Richardson plot of a contact whose barrier depends on temperature

1. Question and conventions

A Schottky contact on an n-type semiconductor has a saturation current Is that depends on temperature T. A Richardson plot shows the logarithm of Is/T² against 1/T, and a straight line through it yields two numbers, a slope and an intercept. This section derives what these numbers mean when the barrier height varies with temperature.

The symbol q is the positive elementary charge, k the Boltzmann constant and h the Planck constant. The barrier height φ is a voltage: qφ is the energy of the conduction-band edge at the top of the barrier, measured from the Fermi level of the metal. The contact area is S. The voltage V across the junction is positive when the metal is positive with respect to the semiconductor, which is forward bias.

A logarithm needs a pure number, so the ordinate and abscissa are defined as

y = ln[(Is/T²)/u],   x = 1/T,   with u = 1 A K⁻².   (1)

The premises are the following.

(a) Current flows by thermionic emission alone. Every electron that reaches the top of the barrier with a velocity towards the metal crosses it.
(b) The barrier is the same over the whole area S and does not depend on V.
(c) The conduction band has M equivalent parabolic valleys. Each has one principal axis along the contact normal, with mass m₃, and two principal axes in the plane, with masses m₁ and m₂. The masses do not depend on temperature.
(d) The states at the top of the barrier are occupied according to Boltzmann statistics, and the electron quasi-Fermi level of the semiconductor is flat up to that point.
(e) Over the temperature interval of the measurement the barrier obeys

φ(T) = φ₀ − αT,   (2)

with constant φ₀ and α. A positive α means a barrier that falls on heating.

Premise (e) is not used until Section 3.

2. The saturation current

Let p₁, p₂ and p₃ be the crystal momenta measured from a valley minimum, with p₃ along the normal and positive towards the metal. At the top of the barrier an electron has the energy

E = E_m + qφ + p₁²/(2m₁) + p₂²/(2m₂) + p₃²/(2m₃),

where E_m is the Fermi level of the metal. Under a bias V the quasi-Fermi level of the semiconductor lies at E_m + qV, because a positive metal has its electron energies lowered. By premise (d), the occupation of a state that moves towards the metal is

f = exp[−(E − E_m − qV)/(kT)].

With two spin states, the number of states of one valley per unit volume is 2 d³p/h³. Each electron moves along the normal with velocity ∂E/∂p₃ = p₃/m₃. The magnitude of the current density carried by electrons going from semiconductor to metal is therefore

J₊ = (2qM/h³) exp[−q(φ − V)/(kT)] × G₁ G₂ G₃,   (3)

with the three factors

G₁ = ∫ exp[−p₁²/(2m₁kT)] dp₁, from −∞ to ∞,
G₂ = ∫ exp[−p₂²/(2m₂kT)] dp₂, from −∞ to ∞,
G₃ = ∫ (p₃/m₃) exp[−p₃²/(2m₃kT)] dp₃, from 0 to ∞.

The first two are Gaussian integrals:

G₁ = √(2πm₁kT),   G₂ = √(2πm₂kT).

In the third, the substitution w = p₃²/(2m₃) gives dw = (p₃/m₃) dp₃, so that

G₃ = ∫ exp[−w/(kT)] dw, from 0 to ∞, = kT.

The mass along the normal has cancelled. The product is

G₁ G₂ G₃ = 2π √(m₁m₂) (kT)²,

and equation (3) becomes

J₊ = A_R T² exp[−qφ/(kT)] exp[qV/(kT)],   (4)

A_R = 4πq m_R k²/h³,   m_R = M √(m₁m₂).   (5)

Here A_R is the Richardson constant of the model and m_R is its emission mass. Two powers of temperature come from the integrals: one half from each in-plane direction and one from the normal direction.

The opposite current, carried by electrons from the metal, follows from equilibrium. At V = 0 the net current vanishes, so the opposite current density equals J₊ at V = 0. Under bias the electrons of the metal still face the barrier qφ above their own Fermi level, by premise (b), and their contribution stays the same. Subtraction and multiplication by S give

I = Is {exp[qV/(kT)] − 1},   (6)

Is = S A_R T² exp[−qφ(T)/(kT)].   (7)

Equation (6) tells how Is is obtained at each temperature: a forward current I measured at a known junction voltage V gives Is = I/{exp[qV/(kT)] − 1}. The barrier in equation (7) is the one that exists at the temperature of that measurement.

3. The straight line

Insert the linear law (2) into the exponent of equation (7):

−qφ(T)/(kT) = −q(φ₀ − αT)/(kT) = −qφ₀/(kT) + qα/k.

The temperature cancels in the second term. That term is a constant, and its exponential can be moved into the prefactor:

Is = S A_app T² exp[−qφ₀/(kT)],   (8)

A_app = A_R exp(qα/k).   (9)

Division by uT² and the logarithm give

y = ln(S A_app/u) − (qφ₀/k) x.   (10)

This is a straight line in x. Its slope and its intercept at x = 0 are

slope b = −qφ₀/k,   intercept c = ln(S A_R/u) + qα/k.   (11)

Solved for the quantities of interest, they read

φ₀ = −kb/q,   A_app = (u/S) exp(c).   (12)

The slope thus gives φ₀, the value at T = 0 of the straight line that describes φ(T) in the measured interval. It equals the actual barrier at T = 0 if the linear law holds down to that temperature, which premise (e) does not require. The barrier at a temperature T within the interval is smaller than φ₀ by αT when α is positive.

The intercept gives the apparent Richardson constant A_app. For positive α it is larger than A_R, for negative α it is smaller, and for α = 0 the two agree.

4. The same result from the tangent

The role of the linear law becomes clear when φ(T) is left general. Let φ be twice differentiable, and write φ′ and φ″ for its derivatives with respect to T. From equations (1) and (7),

y = ln(S A_R/u) − (q/k) xφ.

Since T = 1/x, one has dT/dx = −1/x² = −T². The product rule gives

dy/dx = −(q/k)[φ + xφ′ dT/dx] = −(q/k)[φ − Tφ′].   (13)

The local slope therefore measures the combination φ − Tφ′. Geometrically, this is the height at which the tangent to the curve φ(T), drawn at the temperature T, meets the axis T = 0.

The intercept of the local tangent of the Richardson plot is

y − x dy/dx = ln(S A_R/u) − (q/k)xφ + (q/k)x(φ − Tφ′) = ln(S A_R/u) − (q/k)φ′,   (14)

because xT = 1. The local apparent Richardson constant is thus A_R exp(−qφ′/k). With φ′ = −α, equations (13) and (14) reproduce equation (11).

A second differentiation uses d(φ − Tφ′)/dT = −Tφ″ and again dT/dx = −T²:

d²y/dx² = −(q/k)(−Tφ″)(−T²) = −(q/k) T³ φ″.   (15)

Since T³ is positive, the plot is straight over an interval if and only if φ″ = 0 there, that is, if and only if the barrier is linear in temperature. Under premises (a) to (d), a straight Richardson plot proves that the barrier is linear in T. It does not prove that the barrier is constant.

5. Two temperatures and a curved barrier

Suppose that Is is known at two temperatures T₁ < T₂, with barriers φ₁ and φ₂. The line through the two points of the plot has a slope that corresponds to the barrier

φ_c = (φ₂/T₂ − φ₁/T₁)/(1/T₂ − 1/T₁).

Multiplication of numerator and denominator by T₁T₂ gives

φ_c = (T₂φ₁ − T₁φ₂)/(T₂ − T₁).   (16)

This is the value at T = 0 of the straight line through the points (T₁, φ₁) and (T₂, φ₂). The result holds for any φ(T): a two-point Richardson slope extrapolates the barrier linearly to T = 0.

The effect of a curvature follows from the form

φ(T) = φ₀ − αT + βT²/2.

The first two terms contribute φ₀ to φ_c, as in Section 3. The last term contributes

(β/2)(T₂ − T₁)/(1/T₂ − 1/T₁) = −βT₁T₂/2,

so that

φ_c = φ₀ − βT₁T₂/2.   (17)

For the same barrier the tangent combination is φ − Tφ′ = φ₀ − βT²/2. It equals φ_c at T = √(T₁T₂). With a quadratic barrier, the two-point slope is therefore the local slope at the geometric mean of the two temperatures.

6. What the plot can and cannot separate

Equation (8) contains the two parameters φ₀ and A_app. The saturation current depends on A_R and α through the product A_R exp(qα/k) alone. For any constant δ, the replacement

α → α + δ,   A_R → A_R exp(−qδ/k)

leaves Is unchanged at every temperature. No set of saturation currents can separate A_R from α within this model. One further piece of information is needed, and two kinds of it serve.

First, let A_R be known, for instance from equation (5) with known masses. Then equation (9) gives

α = (k/q) ln(A_app/A_R),   (18)

and the barrier at each temperature follows from φ(T) = φ₀ − αT. Equivalently, equation (7) can be solved at each temperature separately:

φ(T) = (kT/q) ln(S A_R T²/Is).   (19)

If A_app is put in place of A_R in equation (19), equation (8) shows that the result is φ₀ at every temperature. A barrier evaluated in this way looks constant although the true one varies.

Second, let the barrier be known independently at one temperature T* of the interval. Then α = [φ₀ − φ(T*)]/T*, and A_R = A_app exp(−qα/k).

An error in the assumed Richardson constant carries over in a simple way. If the value used is r times the true one, equation (18) changes the inferred α by −(k/q) ln r, and equation (19) changes the inferred φ(T) by +(kT/q) ln r. The slope of the plot, and with it φ₀, is unaffected.

The two parameters of the line also have to be used as a pair. The pair φ₀ and A_app reproduces Is by equation (8), and the pair φ(T) and A_R reproduces it by equation (7). The mixed pair φ₀ and A_R gives the current S A_R T² exp[−qφ₀/(kT)], which differs from Is by the factor

Is/(S A_R T² exp[−qφ₀/(kT)]) = exp(qα/k),   (20)

the same at all temperatures.

7. Fitting several temperatures

For N temperatures with abscissas xᵢ and ordinates yᵢ, let x̄ and ȳ be the arithmetic means. The unweighted least-squares line has

b = Σ(xᵢ − x̄)yᵢ / Σ(xᵢ − x̄)²,   c = ȳ − b x̄.   (21)

If all points obey equation (10), the line (10) makes the sum of squared residuals zero, the smallest value a sum of squares can take. With at least two different temperatures the minimum is unique. The fit then returns the slope and intercept of equation (11).

8. Numerical illustration: a model of Ti on n-type 4H-SiC

Consider a model contact that stands for Ti on n-type 4H-SiC, measured from 300 K to 500 K. Its area is S = 0.001 cm². Its parameters are assumed: an emission mass m_R of 1.2 free-electron masses, an extrapolated barrier φ₀ = 1.3 V and a temperature coefficient α = 0.2 mV/K. The numbers below are results of this model.

Equation (5) gives the Richardson constant

A_R = 144 A cm⁻² K⁻².

The linear law (2), the saturation current (7) and the ordinate (1) give the following points.

T = 300 K: φ = 1.24 V, Is = 1.91 × 10⁻¹⁷ A, y = −49.90
T = 350 K: φ = 1.23 V, Is = 3.43 × 10⁻¹⁴ A, y = −42.72
T = 400 K: φ = 1.22 V, Is = 9.81 × 10⁻¹² A, y = −37.33
T = 450 K: φ = 1.21 V, Is = 8.20 × 10⁻¹⁰ A, y = −33.14
T = 500 K: φ = 1.20 V, Is = 2.89 × 10⁻⁸ A, y = −29.79

These saturation currents correspond to larger forward currents. At a junction voltage of 0.4 V, equation (6) gives 1.00 × 10⁻¹⁰ A at the lowest temperature and 3.11 × 10⁻⁴ A at the highest.

The least-squares line (21) through the five points has the slope b = −15086 K and the intercept c = 0.3844. Equation (12) turns them into

φ₀ = 1.30 V,   A_app = 1470 A cm⁻² K⁻².

The slope has returned the extrapolated barrier. It exceeds the barrier that exists at 300 K by 60 mV, and the one at 500 K by 100 mV.

The apparent Richardson constant is larger than A_R by the factor exp(qα/k) = 10.2. Read as a true Richardson constant, it would imply through equation (5) an emission mass of 12.2 free-electron masses instead of the 1.2 that the model contains. With the known A_R, equation (18) gives α = 0.200 mV/K, in agreement with the input. If the value used for A_R were twice the true one, the inferred α would be lower by 0.0597 mV/K.

The mixed pair of equation (20), φ₀ together with A_R, would predict 1.88 × 10⁻¹⁸ A at 300 K in place of the saturation current of 1.91 × 10⁻¹⁷ A. The straight line thus describes the contact correctly when its slope is read as φ₀ and its intercept as A_R exp(qα/k).

Three straight lines spread out from the common value φ₀ = 1.3 V at T = 0. They show the barrier that equation (19) assigns to the same saturation currents, for α = 0.2 mV/K, when the Richardson constant used is A_R, 2A_R or A_app; below 300 K the lines are extrapolations. With A_R the barrier falls on heating as it does in the model, with 2A_R it falls more slowly, and with A_app it appears constant.

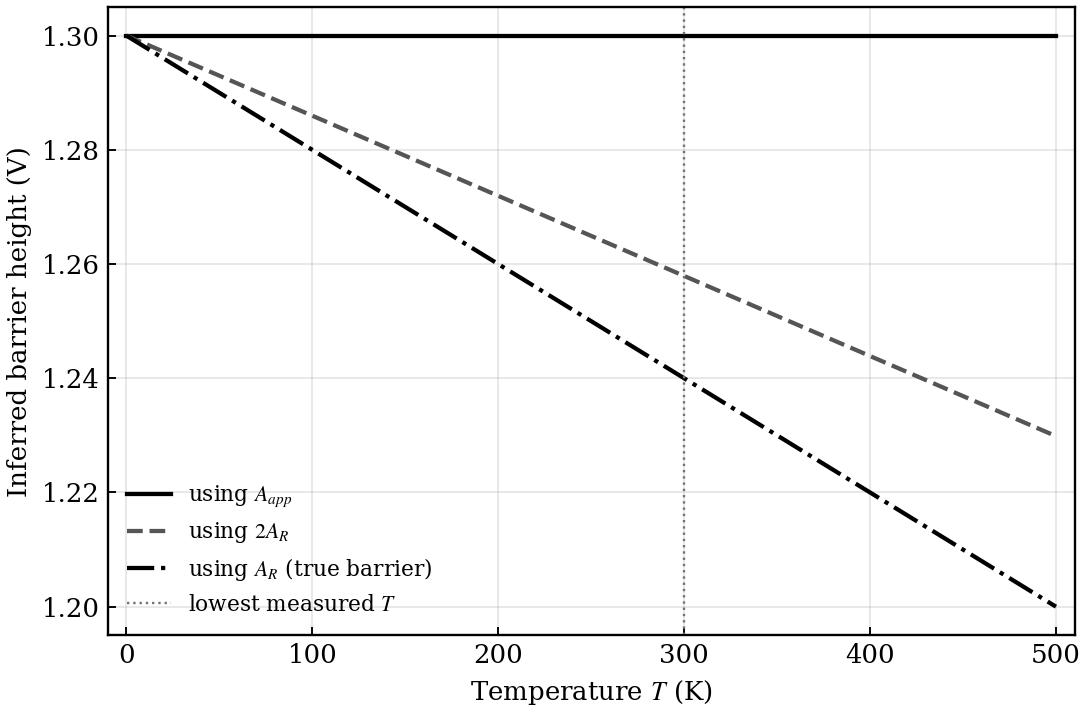

